# Choosing one stretch for both Broyden methods

**Problem.** A linear two-variable test problem, $F(x)=J^*(x-x^*)$ with $J^*$ rows $(-3,1)$ and $(1,-4)$, is started at $x_0=(0,0)$ with inverse Jacobian $-0.5I$. Before the first update, space is stretched by a factor $q$ along one direction: residual space for Broyden's second method, variable space for the first. The starting matrix is transformed along with it. Choose the smallest whole-number $q$, and a direction, that keep $|x_2-x^*|$ below 0.15 in both methods, even if the direction is off by 10° either way. Errors are measured in the original variables.

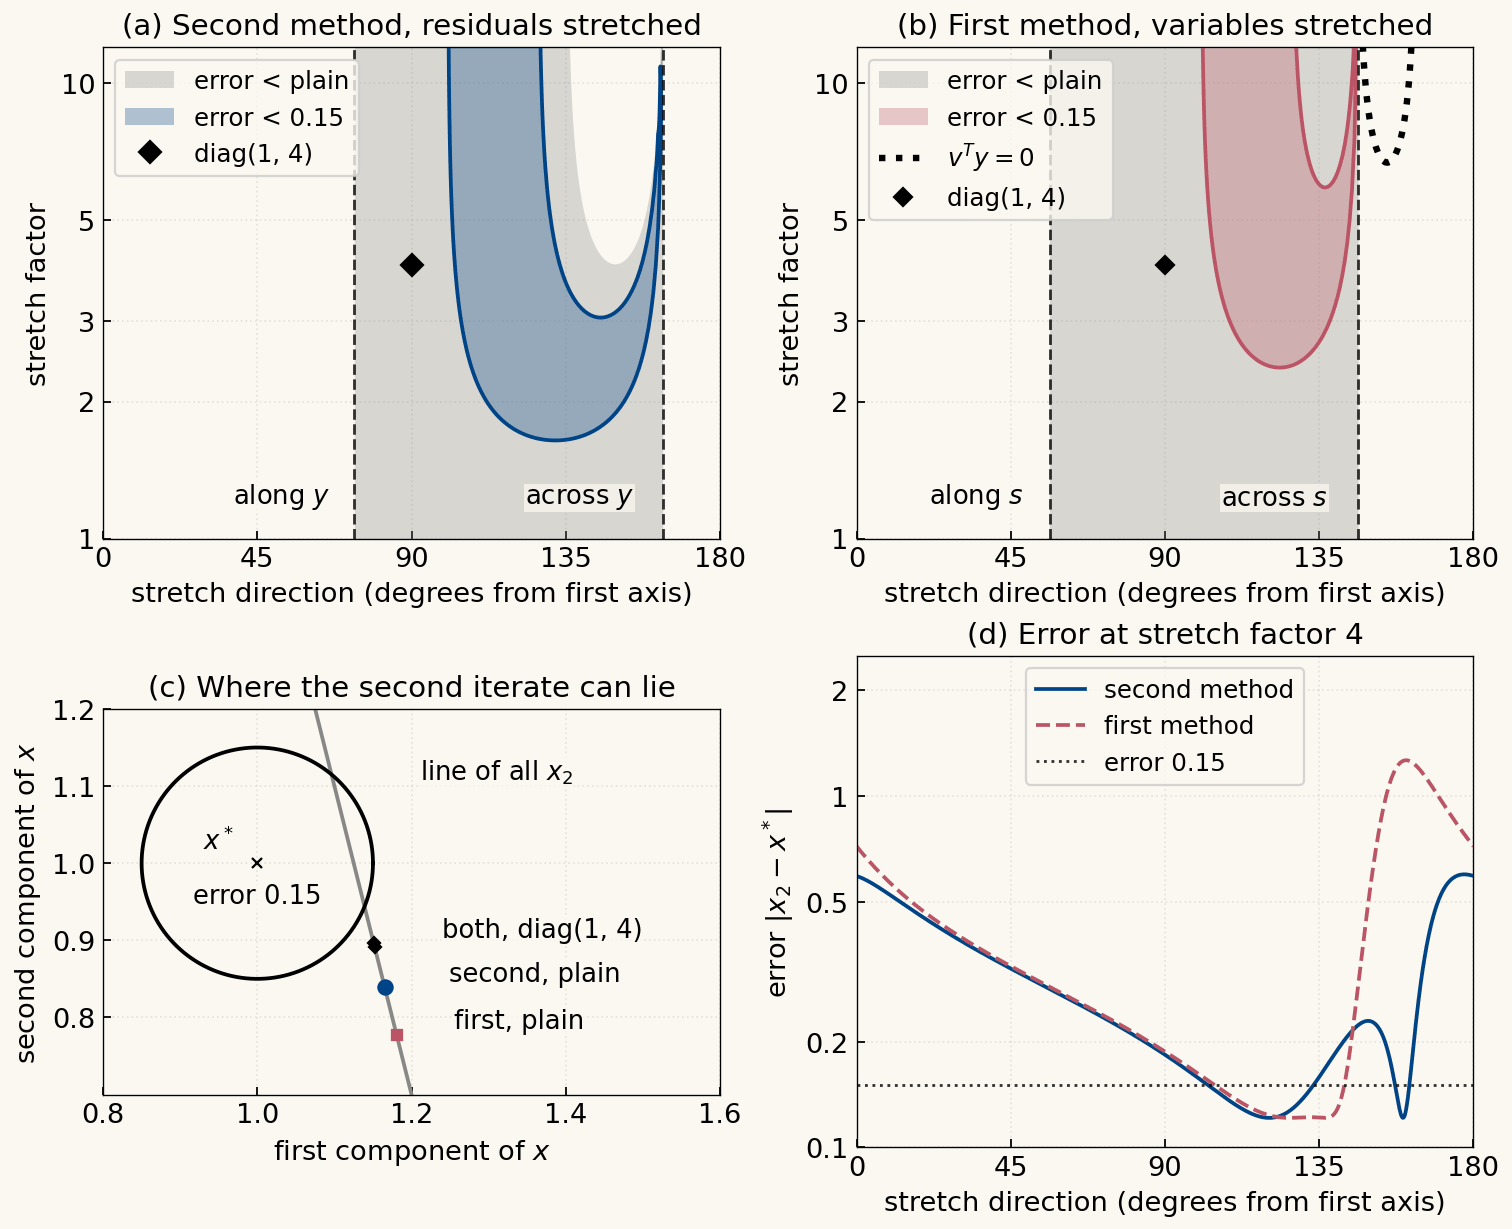

**Feasibility.** The stretch can only slide $x_2$ along the grey line in (c). That line cuts the circle, so the target is reachable. Its closest approach to $x^*$ is

$$d_{\min}=\frac{0.5\times0.25}{\sqrt{1+0.25^2}}\approx0.12,$$

so no stretch could meet a target of 0.10.

**Factor.** The first method is the more demanding at small $q$: in (b), the salmon region starts above $q=2$. At $q=3$ it runs from about 110° to 138°. Carry both angles to the same height in (a): they lie in the blue, below the inner lip. The midpoint is 124°, with 14° to spare on each side.

**Does a larger factor add margin?** Use (d), drawn for $q=4$. Both curves lie below the dotted line from about 105° to 133°, a window of 28°, no wider than before. Keeping the aim at 124° would leave only 9° on the high side, which fails the specification.

The upper limit now comes from the second method. Its $x_2$ has climbed the line in (c), crossed the circle and left through the top: the metric has overcorrected.

**Choice.** $q=3$ at 124°, for this model and its second iterate. If $q=4$ is imposed, re-aim to 119°.